Cancellation and accumulation of pulse broadening in an inverter chain

An inverter whose rise and fall delays are unequal and independent of earlier edges changes the width of a pulse that passes through it. The derivation below follows both edges of the pulse through N inverters, shows which contributions cancel and which add, and obtains the condition for steady broadening in a uniform chain.

1. Premises and conventions

The chain has nodes 0, 1, 2, ..., N. Inverter k has node k−1 as its input and node k as its output. Every node rests at 0 or at the supply voltage V before the pulse arrives. Node 0 rests at 0 and carries one positive pulse.

The time of an edge is the moment at which the node voltage crosses V/2. The leading edge crosses node k at time a(k), the trailing edge at time b(k). The width at node k is

W(k) = b(k) − a(k).

On a node that rests high, W(k) is therefore the time spent below V/2.

The delay of an inverter runs from the crossing at its input to the crossing at its output. It is named after the direction of the output edge:

tHL(k): the output of inverter k goes from high to low,
tLH(k): the output of inverter k goes from low to high.

The difference of the two is

D(k) = tLH(k) − tHL(k).

Three premises hold in sections 2 to 4.

(P1) History independence: the delay of an edge is fixed by the inverter and by the direction of the edge. It does not depend on earlier edges.
(P2) Time invariance: supply, temperature and loads are constant during the transit.
(P3) Survival: W(k) > 0 at every node, so that the trailing edge never overtakes the leading edge.

2. One inverter

Each inverter reverses the polarity of the pulse. Node 0 carries a positive pulse, so the input of inverter k carries a positive pulse for odd k and a negative pulse for even k.

Odd k. The leading edge rises at the input and makes the output fall. The trailing edge falls at the input and makes the output rise. Hence

a(k) = a(k−1) + tHL(k),
b(k) = b(k−1) + tLH(k).

Subtracting the first line from the second gives

W(k) = W(k−1) + D(k), k odd.   (1)

Even k. The leading edge falls at the input and makes the output rise, while the trailing edge makes it fall. Hence

a(k) = a(k−1) + tLH(k),
b(k) = b(k−1) + tHL(k),

and the subtraction gives

W(k) = W(k−1) − D(k), k even.   (2)

The same inverter therefore widens a pulse of one polarity and narrows a pulse of the other polarity by the same amount.

3. N inverters

The factor (−1)^(k−1) equals +1 for odd k and −1 for even k. Equations (1) and (2) become one:

W(k) − W(k−1) = (−1)^(k−1) D(k).

Summing both sides from k = 1 to N leaves W(N) − W(0) on the left, because every intermediate width appears once with each sign. The result is

W(N) − W(0) = Σ (k = 1 to N) (−1)^(k−1) [tLH(k) − tHL(k)].   (3)

For a negative pulse at node 0 the roles of odd and even k are exchanged, and the right side of (3) changes sign.

4. Cancellation in pairs

For an even number of inverters, N = 2m, the terms of (3) can be grouped into neighbouring pairs:

W(2m) − W(0) = Σ (j = 1 to m) [D(2j−1) − D(2j)].   (4)

A pair contributes nothing when its two inverters have the same D. The individual delays of the two may differ, provided that the differences agree.

In a uniform chain all inverters have the same tLH and tHL, hence the same D. Then every bracket in (4) vanishes, and one more inverter adds a single D:

W(N) = W(0) for even N,
W(N) = W(0) + D for odd N.   (5)

The width alternates between two values. Its change never exceeds |D| in magnitude, however long the chain is. Premise P3 reduces here to W(0) > 0 and W(0) + D > 0.

Uniformity matters for this conclusion. If odd inverters have the difference D_A and even inverters have D_B, equation (4) gives

W(2m) − W(0) = m (D_A − D_B).

Such a chain broadens the pulse steadily for D_A > D_B even though all its delays are independent of history.

5. A circuit model that satisfies the premises

The following switching model shows when history independence holds. Each node has a capacitance C. While the input of an inverter is above V/2, its n-channel transistor draws a constant current In from the output until the output reaches 0. While the input is below V/2, its p-channel transistor supplies a constant current Ip until the output reaches V. The transistor bodies are tied to the rails, and the currents are the same for every edge.

A falling output that starts at V changes at the rate −In/C. It must travel V/2 to reach the crossing, so

tHL = C V / (2 In).   (6)

A rising output that starts at 0 changes at the rate Ip/C, so

tLH = C V / (2 Ip).   (7)

Unequal currents thus give unequal delays. A full swing covers twice the voltage of a half swing and takes 2 tHL or 2 tLH.

The leading edge meets an output that rests at a rail, so its delay is given by (6) or (7). The trailing edge has the delay (7) or (6) if the output has completed its first swing before the input returns. For an odd inverter this requires an input width of at least 2 tHL. For an even inverter it requires an input width of at least 2 tLH.

In the uniform chain the input width of odd inverters is W(0), and that of even inverters is W(0) + tLH − tHL. The two requirements are therefore

W(0) ≥ 2 tHL and W(0) ≥ tHL + tLH.   (8)

Under (8), all delays in this model are independent of history, and (5) applies. Survival is also ensured, since W(0) + tLH − tHL ≥ 2 tLH > 0.

6. What happens when the swing is incomplete

Let the input width w of an odd inverter lie between tHL and 2 tHL. The output starts at V and has fallen to

v = V − In w / C = V [1 − w / (2 tHL)]

when the input returns. This voltage is below V/2 because w > tHL. The output must now rise from v to V/2 at the rate Ip/C. The delay of the trailing edge is

(C/Ip)(V/2 − v) = tLH (w/tHL − 1).   (9)

At w = 2 tHL this equals tLH and joins the full-swing result. For smaller w it is less than tLH: the trailing edge comes early, because it starts from an incomplete swing. The delay now depends on the time since the previous edge, which is a dependence on history.

The output width follows by adding the trailing delay to w and subtracting the leading delay tHL:

w + tLH (w/tHL − 1) − tHL = (w − tHL)(1 + tLH/tHL).   (10)

It goes to zero as w approaches tHL. For w ≤ tHL the output does not pass below V/2, and the pulse is lost. The even inverter obeys the same formulas with tHL and tLH exchanged.

7. Accumulation through history-dependent delays

Premise P1 is now dropped, while uniformity, P2 and P3 are kept. The leading edge meets each inverter at rest, and its delay is still called tHL or tLH. The trailing edge meets an inverter that switched a time w earlier, where w is the width at its input. Its delay is written as

tLH + hLH(w) for odd k,
tHL + hHL(w) for even k.

The functions hLH and hHL are the history shifts: the delay of an edge that follows another edge, minus the delay of an edge of the same direction from rest. Repeating the subtraction of section 2 gives

W(k) = W(k−1) + D + hLH[W(k−1)], k odd,
W(k) = W(k−1) − D + hHL[W(k−1)], k even.

Over each pair +D and −D cancel, while both history shifts enter with a plus sign. They do so because each belongs to the trailing edge, whatever the direction of that edge. Summation over m pairs gives

W(2m) = W(0) + Σ (j = 1 to m) { hLH[W(2j−2)] + hHL[W(2j−1)] }.   (11)

The static difference D alternates; the history shifts accumulate. D can still act indirectly, since it sets the width W(2j−1) at which hHL is taken.

Call the broadening steady if W(2m) − W(0) grows in proportion to m with a positive coefficient. If both history shifts are zero, (11) gives W(2m) = W(0) for every m, which is not steady broadening. Hence:

In a uniform, time-invariant inverter chain, steady broadening requires delays that depend on history.

The requirement is necessary but not sufficient. For the incomplete swing, equation (9) gives

hLH(w) = tLH (w/tHL − 2) < 0 for tHL < w < 2 tHL,

and the exchanged expression holds for hHL. The shifts are zero for a complete swing. In the model of section 5, a surviving pulse therefore keeps its width or becomes narrower over each pair. It does not broaden.

If both shifts are constant over the widths that occur, (11) becomes

W(2m) = W(0) + m g, with g = hLH + hHL.   (12)

The pulse broadens steadily for g > 0, keeps its width at even nodes for g = 0, and shrinks steadily for g < 0 as long as it survives.

8. A model with positive shifts

Let a transistor that drives a trailing edge supply the fraction 1 − δ of the current it supplies from rest, with 0 < δ < 1. This is a memory of the previous edge, added to the model of section 5. Let W(0) satisfy (8), so that the first swing is complete.

By (6) and (7) a delay is inversely proportional to the current. The trailing delays become tLH/(1 − δ) and tHL/(1 − δ). Subtracting the delays from rest gives

hLH = tLH δ/(1 − δ),
hHL = tHL δ/(1 − δ).

The growth per pair is their sum:

g = (tLH + tHL) δ/(1 − δ).   (13)

The completeness of the swings persists along the chain. Since g > 0, the widths at even nodes never fall below W(0). The width at an odd node exceeds that at the preceding even node by D + hLH, which is more than D. Both requirements behind (8) therefore remain satisfied, and (12) holds with the constant g of (13).

Equation (13) contains the sum of the delays, not their difference. Equal rise and fall delays would remove the alternation D, but they would not remove this growth.

9. How to read widths along a chain

Compare nodes of equal parity to find accumulation. With constant shifts, two even nodes that are m pairs apart differ in width by m g, and D drops out. An even node and the next odd node differ by D + hLH. A comparison between nodes of opposite parity therefore mixes the static difference with the history shift and does not by itself show accumulation.

10. Numerical illustration: a uniform bulk CMOS chain

Take a model chain of identical bulk CMOS inverters with these assumed parameters: node capacitance C = 2 fF, supply V = 0.9 V, n-channel current In = 90 µA and p-channel current Ip = 60 µA. A positive pulse of width W(0) = 100 ps enters the chain.

Equations (6) and (7) give

tHL = 10 ps,
tLH = 15 ps,
D = tLH − tHL = 5 ps.

The two lower limits in (8) are 2 tHL = 20 ps and tHL + tLH = 25 ps. The input pulse is wider than both, so without added memory the delays are independent of history.

For comparison, give the same chain the memory of section 8 with an assumed current reduction δ = 0.02. The shifts are then

hLH = 0.306 ps,
hHL = 0.204 ps,
g = 0.510 ps per pair.

The widths from (5), and from (12) with the odd-node step D + hLH, are:

Node 0: 100.0 ps without memory; 100.0 ps with memory.
Node 1: 105.0 ps without memory; 105.3 ps with memory.
Node 2: 100.0 ps without memory; 100.5 ps with memory.
Node 100: 100.0 ps without memory; 125.5 ps with memory.
Node 101: 105.0 ps without memory; 130.8 ps with memory.

Without memory, the unequal delays shift the width by 5 ps at odd nodes and leave it unchanged at even nodes. With memory, the width at node 100 has grown by 25.5 ps. That growth comes from the history shifts, while the static difference D has cancelled in every pair.

With memory, the widths at even and odd nodes climb along two parallel lines; without memory, they stay on two level lines 5 ps apart. The figure plots the width W(k) against the node number k for W(0) = 100 ps, tHL = 10 ps and tLH = 15 ps, with δ = 0.02 for the chain with memory. Each line connects nodes of one parity and has meaning only at those nodes.

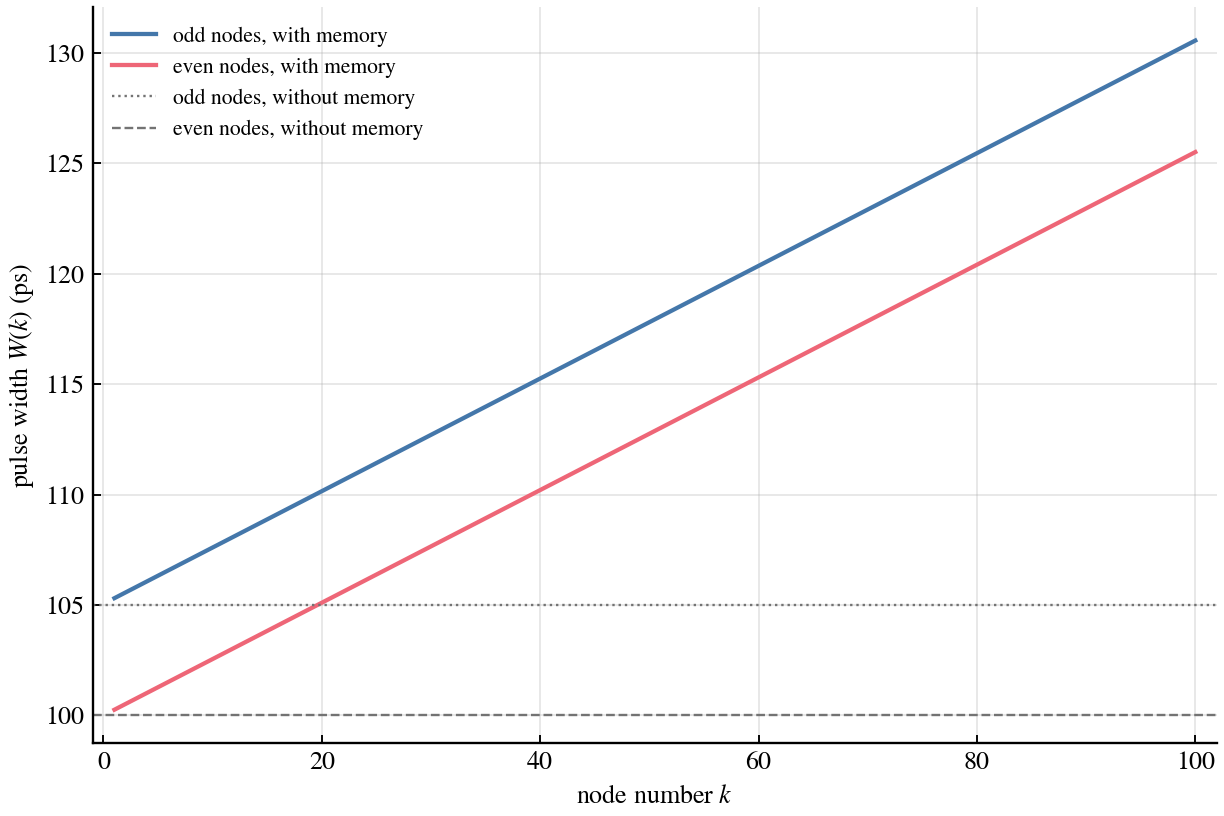

